# What is the impedance of a cell capacitor whose electrodes are fed from opposite ends?

I am modelling a DRAM cell capacitor as a tall column with two resistive electrodes. The storage electrode, of total resistance $R_1$, is contacted at the bottom. The plate, of total resistance $R_2$, is contacted at the top. The capacitance $C$ is spread along the height between them.

Can I add the two resistances and use the formula for an open-ended RC line, or does it matter that the contacts are at opposite ends? What series resistance should go into a lumped model, and what happens at high frequency? My model has $R_1=R_2=$ 2 kΩ and $C=$ 8 fF.

---

## Answer

Whether the contacts are at the same end or at opposite ends matters at high frequency, but both arrangements have the same low-frequency series resistance. With $S=R_1+R_2$ and $s=\sqrt{i\omega CS}$, the impedance is

$$Z=\frac{R_1R_2}{S}\left(1+\frac{2}{s\sinh s}\right)+\frac{R_1^2+R_2^2}{S}\,\frac{\coth s}{s}.$$

At low frequency this becomes $C$ in series with $S/3$. At high frequency it tends to the plateau $R_1R_2/S$, whereas the impedance of a line fed at one end tends to zero. The derivation follows, with error bounds for both limits.

### 1. Premises and conventions

The column has height $L$, and $u=x/L$ runs from $0$ at the bottom to $1$ at the top. The results hold under these premises:

1. Each electrode is a one-dimensional ohmic conductor with a single potential at each height. Its resistance is spread uniformly, so a slice $du$ has resistances $R_1\,du$ and $R_2\,du$, both positive.
2. The dielectric is linear and lossless. In each slice it joins the two electrodes through a capacitance $C\,du$.
3. $R_1$, $R_2$ and $C$ do not depend on frequency, and the model contains no inductance.
4. There is no capacitance across the end faces or to a third conductor, and the plate carries no current from other cells.
5. The terminal current $I$ enters the storage electrode at $u=0$ and leaves the plate at $u=1$. The other two electrode ends are open.

All signals are in the sinusoidal steady state, with time factor $e^{i\omega t}$ and $\omega>0$. The symbols denote complex peak amplitudes. The storage electrode has potential $V_1(u)$ and current $I_1(u)$, and the plate has $V_2(u)$ and $I_2(u)$. **Both currents are counted positive upward.** The local voltage across the dielectric is $U=V_1-V_2$, and the impedance is defined by

$$ZI=V_1(0)-V_2(1).$$

I use the abbreviations

$$S=R_1+R_2,\qquad R_p=\frac{R_1R_2}{S},\qquad \delta=\frac{R_1-R_2}{S},$$

and take the root of $s^2=i\omega CS$ that has a positive real part:

$$s=(1+i)\,a,\qquad a=\sqrt{\frac{\omega CS}{2}}.$$

### 2. The line equations

A prime denotes $d/du$. Ohm's law for a slice of each electrode gives

$$V_1'=-R_1I_1,\qquad V_2'=-R_2I_2. \tag{1}$$

In the same slice, a displacement current $i\omega C\,U\,du$ leaves the storage electrode and enters the plate. Charge conservation therefore gives

$$I_1'=-i\omega C\,U,\qquad I_2'=+i\omega C\,U. \tag{2}$$

Premise 5 supplies the boundary values

$$I_1(0)=I,\qquad I_2(0)=0,\qquad I_1(1)=0,\qquad I_2(1)=I. \tag{3}$$

Adding the two equations (2) shows that $I_1+I_2$ is independent of height, and (3) fixes its value:

$$I_1(u)+I_2(u)=I. \tag{4}$$

Thus the whole terminal current crosses every horizontal section of the column, shared between the two electrodes.

Subtract the second equation of (1) from the first and eliminate $I_2$ with (4):

$$U'=-R_1I_1+R_2(I-I_1)=-S\left(I_1-\frac{R_2}{S}I\right).$$

Differentiating the first equation of (2) and inserting this $U'$ leaves a single equation for the storage-electrode current:

$$I_1''=s^2\left(I_1-\frac{R_2}{S}I\right). \tag{5}$$

### 3. Current and voltage along the column

Define $j=I_1-R_2I/S$. By (5) and (3),

$$j''=s^2j,\qquad j(0)=\frac{R_1}{S}I,\qquad j(1)=-\frac{R_2}{S}I.$$

The functions $\sinh s(1-u)$ and $\sinh su$ solve this differential equation, and their Wronskian is $s\sinh s$. The zeros of $\sinh s$ lie on the imaginary axis, while our $s$ has a positive real part. The two solutions are therefore independent, and the boundary problem has a unique solution. Each of them vanishes at one end, so the coefficients can be read off:

$$j(u)=\frac{I}{S}\,\frac{R_1\sinh s(1-u)-R_2\sinh su}{\sinh s}. \tag{6}$$

The electrode currents are

$$I_1=\frac{R_2}{S}I+j,\qquad I_2=\frac{R_1}{S}I-j. \tag{7}$$

Since $i\omega C=s^2/S$, equation (2) gives $U=-Sj'/s^2$. Differentiating (6),

$$U(u)=I\,\frac{R_1\cosh s(1-u)+R_2\cosh su}{s\sinh s}. \tag{8}$$

### 4. The terminal voltage

The terminals are at different heights, so the terminal voltage contains an ohmic drop as well as a dielectric voltage. Cross the dielectric at the bottom, then follow the plate upward using (1):

$$ZI=\big[V_1(0)-V_2(0)\big]+\big[V_2(0)-V_2(1)\big]=U(0)+R_2\int_0^1 I_2\,du.$$

From (8), the first term is

$$U(0)=I\,\frac{R_1\cosh s+R_2}{s\sinh s}.$$

For the second term we need

$$\int_0^1\sinh su\,du=\int_0^1\sinh s(1-u)\,du=\frac{\cosh s-1}{s},$$

which, with (6) and (7), gives

$$\int_0^1 I_2\,du=\frac{I}{S}\left[R_1+(R_2-R_1)\,\frac{\cosh s-1}{s\sinh s}\right].$$

Combining the two terms and dividing by $I$,

$$Z=\frac{R_1R_2}{S}+\frac{1}{s\sinh s}\left[R_1\cosh s+R_2+\frac{R_2(R_2-R_1)}{S}(\cosh s-1)\right].$$

Inside the bracket, the coefficient of $\cosh s$ and the constant term are, respectively,

$$R_1+\frac{R_2(R_2-R_1)}{S}=\frac{R_1^2+R_2^2}{S},\qquad R_2-\frac{R_2(R_2-R_1)}{S}=\frac{2R_1R_2}{S}.$$

Hence

$$\boxed{Z=\frac{R_1R_2}{S}\left(1+\frac{2}{s\sinh s}\right)+\frac{R_1^2+R_2^2}{S}\,\frac{\coth s}{s}} \tag{9}$$

The expression is even in $s$, so the choice of square root does not affect it. It is also symmetric in $R_1$ and $R_2$, which corresponds to turning the column upside down and exchanging the terminals.

### 5. Low frequency: the series resistance $S/3$

For $0<|s|<\pi$ the Laurent series are

$$\frac{1}{s\sinh s}=\frac1{s^2}-\frac16+\frac{7s^2}{360}-\dots,\qquad \frac{\coth s}{s}=\frac1{s^2}+\frac13-\frac{s^2}{45}+\dots$$

Insert them into (9) and collect powers. The terms in $1/s^2$ give

$$\frac{2R_1R_2+R_1^2+R_2^2}{S\,s^2}=\frac{S}{s^2}=\frac{1}{i\omega C}.$$

The constant terms give

$$\frac{R_1R_2}{S}\left(1-\frac13\right)+\frac{R_1^2+R_2^2}{3S}=\frac{(R_1+R_2)^2}{3S}=\frac S3.$$

The coefficient of $s^2$ is $[7R_1R_2-4(R_1^2+R_2^2)]/(180S)$. It simplifies through the identities

$$R_1R_2=\frac{S^2}{4}(1-\delta^2),\qquad R_1^2+R_2^2=\frac{S^2}{2}(1+\delta^2), \tag{10}$$

and the expansion becomes

$$Z=\frac{1}{i\omega C}+\frac S3-i\omega CS^2\,\frac{1+15\delta^2}{720}+O(\omega^2). \tag{11}$$

The first two terms are the lumped model: the full capacitance in series with one third of the summed resistance. The way $S$ is divided between the electrodes first enters through the term linear in $\omega$.

### 6. High frequency: the plateau $R_1R_2/S$

Substituting $\cosh s=\sinh s+e^{-s}$ in (9) gives

$$Z=R_p+\frac{R_1^2+R_2^2}{S\,s}+\varepsilon,\qquad \varepsilon=\frac{2R_1R_2+(R_1^2+R_2^2)\,e^{-s}}{S\,s\sinh s}. \tag{12}$$

Because $|e^{-s}|<1$, the numerator of $\varepsilon$ is at most $S^2$ in magnitude. In the denominator, $|s|=\sqrt2\,a$ and $|\sinh s|^2=\sinh^2a+\sin^2a\ge\sinh^2a$. Therefore

$$|\varepsilon|\le\frac{S}{\sqrt2\,a\sinh a}. \tag{13}$$

This remainder falls exponentially with $a$. The middle term of (12) contains $1/s=(1-i)/(2a)$ and falls as $\omega^{-1/2}$. It follows that

$$\lim_{\omega\to\infty}Z=R_p=\frac{R_1R_2}{R_1+R_2}.$$

The real part of the middle term, divided by $R_p$, is $(R_1/R_2+R_2/R_1)/(2a)$. At fixed $CS$, a large ratio of the two resistances thus moves the plateau to higher frequency.

### 7. Where the two resistances come from

Both limits can be read from the current distribution. With a star for complex conjugation, (1) and (2) give

$$\big(V_1I_1^*+V_2I_2^*\big)'=-R_1|I_1|^2-R_2|I_2|^2+i\omega C|U|^2.$$

By (3), the integral of the left side from $0$ to $1$ is $[V_2(1)-V_1(0)]I^*=-Z|I|^2$. Hence

$$Z|I|^2=\int_0^1\big(R_1|I_1|^2+R_2|I_2|^2\big)\,du-i\omega C\int_0^1|U|^2\,du. \tag{14}$$

The real part equates $\tfrac12|I|^2\operatorname{Re}Z$ to the mean Joule power in the electrodes.

**At low frequency**, $\sinh su/\sinh s\to u$, so (6) and (7) reduce to $I_1=I(1-u)$ and $I_2=Iu$. Every slice draws the same charging current. The squares of both linear profiles integrate to $1/3$, and (14) gives $R_1/3+R_2/3$, in agreement with (11).

**At high frequency**, insert (7) into (14). The cross terms between $I$ and $j$ cancel, leaving

$$\operatorname{Re}Z=R_p+\frac{S}{|I|^2}\int_0^1|j|^2\,du.$$

For large $a$, equation (6) becomes

$$j\simeq\frac{I}{S}\left[R_1e^{-su}-R_2e^{-s(1-u)}\right],$$

so $j$ is confined to two end layers with decay length $L/a$. In the bottom layer the fraction $R_1/S$ of the current crosses into the plate. The remaining fraction $R_2/S$ crosses in the top layer. Between the layers $j$ and $U$ tend to zero, and the electrodes carry the current as two resistors in parallel, which produces $R_p$. The two layers add $R_1^2/(2aS)$ and $R_2^2/(2aS)$, whose sum is the real part of the middle term of (12).

### 8. Between the limits

Use (10) in (9), together with the half-angle identities $(\cosh s+1)/\sinh s=\coth(s/2)$ and $(\cosh s-1)/\sinh s=\tanh(s/2)$:

$$Z=R_p+\frac{S}{2s}\left[\coth\frac s2+\delta^2\tanh\frac s2\right]. \tag{15}$$

The Mittag-Leffler expansions of these functions, valid away from their poles on the imaginary axis, are

$$\frac{\coth(s/2)}{2s}=\frac1{s^2}+\sum_{n=2,4,\dots}\frac{2}{s^2+n^2\pi^2},\qquad \frac{\tanh(s/2)}{2s}=\sum_{n=1,3,\dots}\frac{2}{s^2+n^2\pi^2}.$$

With $s^2=i\omega CS$ they turn (15) into

$$Z=\frac1{i\omega C}+R_p+\sum_{n=1}^\infty\frac{\rho_n}{1+i\omega\tau_n},\qquad \tau_n=\frac{CS}{n^2\pi^2}, \tag{16}$$

where $\rho_n=2S/(n^2\pi^2)$ for even $n$ and $\rho_n=2S\delta^2/(n^2\pi^2)$ for odd $n$.

Each term of the sum has the real part $\rho_n/(1+\omega^2\tau_n^2)$. No $\rho_n$ is negative and the even ones are positive, so **the series resistance decreases strictly with frequency**. The sums of $1/n^2$ over even and odd $n$ are $\pi^2/24$ and $\pi^2/8$, so it starts from

$$R_p+\sum_n\rho_n=\frac S4(1-\delta^2)+\frac{S}{12}+\frac{S\delta^2}{4}=\frac S3$$

and ends at $R_p$.

Equation (16) also bounds the error of the lumped model. Subtracting $1/(i\omega C)+S/3$ leaves $-\sum_n\rho_n\,i\omega\tau_n/(1+i\omega\tau_n)$, and each denominator has magnitude at least one. The sum of $1/n^4$ over odd $n$ is $\pi^4/96$, and the sum over even $n$ is $1/15$ of that. The triangle inequality then gives, at every frequency,

$$\left|Z-\frac1{i\omega C}-\frac S3\right|\le\omega\sum_n\rho_n\tau_n=\omega CS^2\,\frac{1+15\delta^2}{720}. \tag{17}$$

### 9. Comparison with both contacts at one end

Move the plate contact to the bottom. The boundary values become $I_1(0)=I$, $I_2(0)=-I$ and $I_1(1)=I_2(1)=0$, so $I_1+I_2=0$ replaces (4). The steps of section 2 now give $I_1''=s^2I_1$, with the solution $I_1=I\sinh s(1-u)/\sinh s$. The terminal voltage is $U(0)=-SI_1'(0)/s^2$, and so

$$Z_{\rm same}=S\,\frac{\coth s}{s}.$$

This is the open-ended line with the resistances added. Since $(R_1^2+R_2^2)/S=S-2R_p$, subtracting it from (9) gives

$$Z-Z_{\rm same}=R_p\left(1-\frac2s\tanh\frac s2\right).$$

The difference starts as $R_ps^2/12$ at low frequency, so both arrangements have the series resistance $S/3$ there. At high frequency $Z_{\rm same}$ falls to zero as $S/s$, and the difference tends to the full plateau $R_p$.

### 10. Your numbers

Take the model with $R_1=R_2=$ 2 kΩ and $C=$ 8 fF. Then $\delta=0$, $S=$ 4 kΩ and $CS=$ 32 ps. The low-frequency series resistance is $S/3=$ **1.33 kΩ**, and the plateau is $R_p=S/4=$ **1 kΩ**.

In (15), the identity $\coth(s/2)=(\sinh a-i\sin a)/(\cosh a-\cos a)$ separates the real and imaginary parts:

$$\operatorname{Re}Z=\frac S4\left[1+\frac{\sinh a-\sin a}{a(\cosh a-\cos a)}\right],\qquad -\operatorname{Im}Z=\frac S4\,\frac{\sinh a+\sin a}{a(\cosh a-\cos a)}.$$

With $f=\omega/2\pi$, so that $a=\sqrt{\pi fCS}$, the model gives:

| $f$ (GHz) | $a$ | $\operatorname{Re}Z$ (kΩ) | $-\operatorname{Im}Z$ (kΩ) | $1/(\omega C)$ (kΩ) |
|---|---|---|---|---|
| 1 | 0.317 | 1.333 | 19.90 | 19.89 |
| 10 | 1.00 | 1.333 | 2.001 | 1.989 |
| 100 | 3.17 | 1.291 | 0.2893 | 0.1989 |
| 1000 | 10.0 | 1.100 | 0.09972 | 0.01989 |

At 10 GHz, the bound (17) on the error of the lumped model is 11.2 Ω, or 0.46 % of $|Z|$. At 1000 GHz, the first two terms of (12) give a resistance of 1.100 kΩ, and the bound (13) on the remainder is 0.025 Ω. With both contacts at the bottom, the resistance at that frequency would be 0.199 kΩ.

The resistance equals the magnitude of the reactance when $a(\cosh a-\cos a)=2\sin a$. The root $a=$ 1.23 corresponds to a corner frequency of 15.1 GHz, compared with $3/(2\pi CS)=$ 14.9 GHz for the lumped model.

The resistance has fallen halfway from $S/3$ to $S/4$ when $(\sinh a-\sin a)/[a(\cosh a-\cos a)]=1/6$. This happens at $a=$ 6.03, or 362 GHz, which is 24 times the corner frequency. From zero frequency up to the corner, the series resistance of this cell stays within 0.09 % of 1.333 kΩ.

The plot below shows the series resistance against frequency for both contact arrangements, with $R_1=R_2=$ 2 kΩ and $C=$ 8 fF. Both curves start at $S/3$ and are still close to it at the corner frequency of 15.1 GHz. At higher frequency they separate: with the contacts at opposite ends the resistance levels off toward $R_p=$ 1 kΩ, while with both contacts at the bottom it falls toward zero.

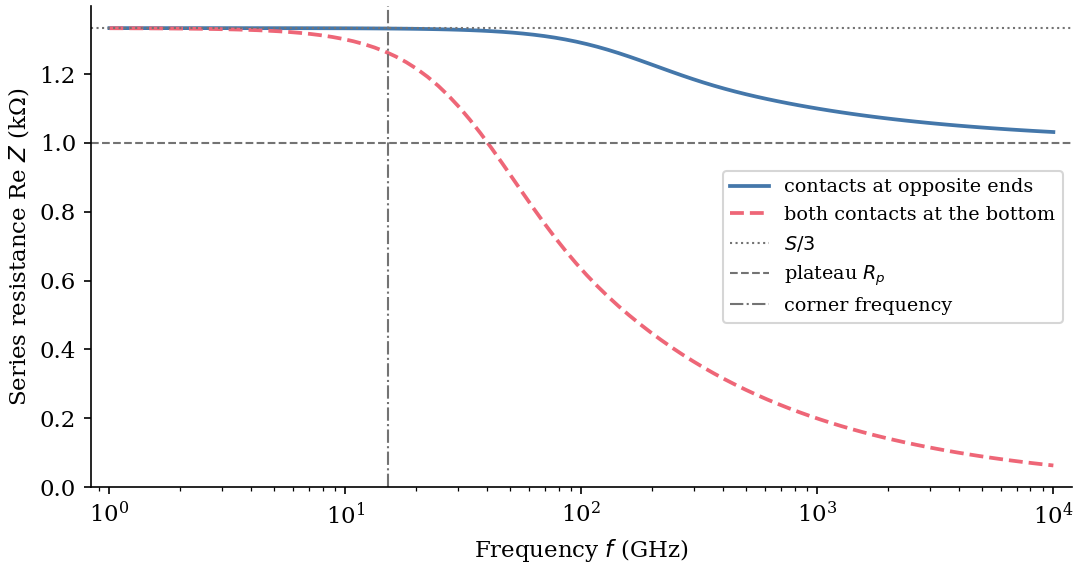

